# Why the beat correlation stops falling

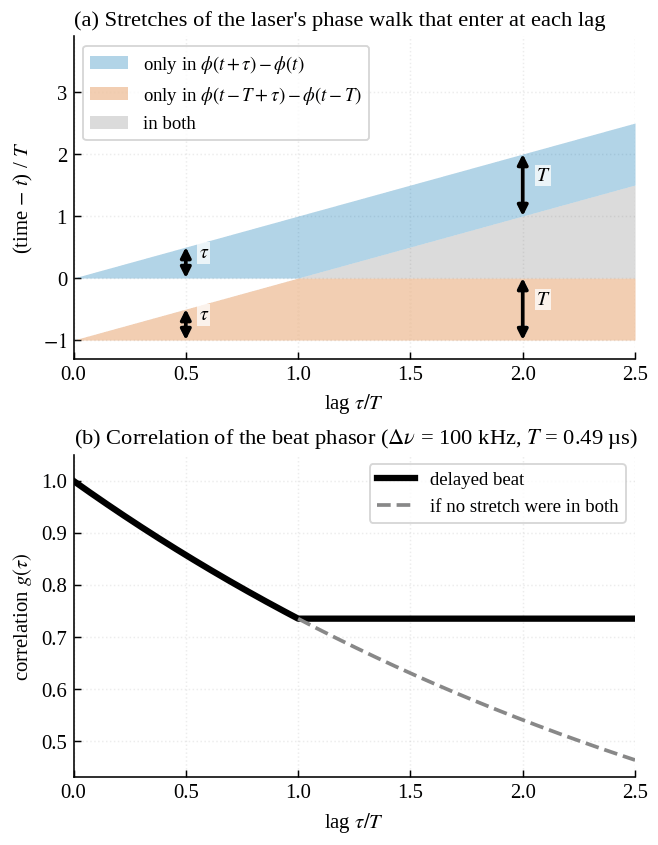

Two panels share a horizontal axis, the lag $\tau$ in units of the delay $T$, from 0 to 2.5. A laser whose phase $\phi$ is modelled as a random walk beats with its own delayed copy.

In panel (a), a vertical slice shows which stretches of the walk enter the change in beat phase over that lag. A blue wedge opens upward from time 0, an orange one from $-1$. They meet at $\tau=T$. Beyond, a widening grey wedge separates them, and each coloured band keeps the height $T$.

In panel (b), a black curve falls from 1 to about 0.74, turns a sharp corner at $\tau=T$ and runs flat. A dashed grey curve continues the decay.

The beat phase is $\phi(t)-\phi(t-T)$, so the grey stretch enters twice with opposite signs and cancels. Only coloured length adds variance, and the correlation falls exponentially with that length. At $\tau=2T$ the coloured length is $2T$, as at the corner. With two separate stretches, each $2T$ long and no part shared, it would be $4T$, which squares the plateau value: the dashed curve's height there.

Correlation that never decays means a sharp line in the beat spectrum. The plateau height is the line's share of the beat power.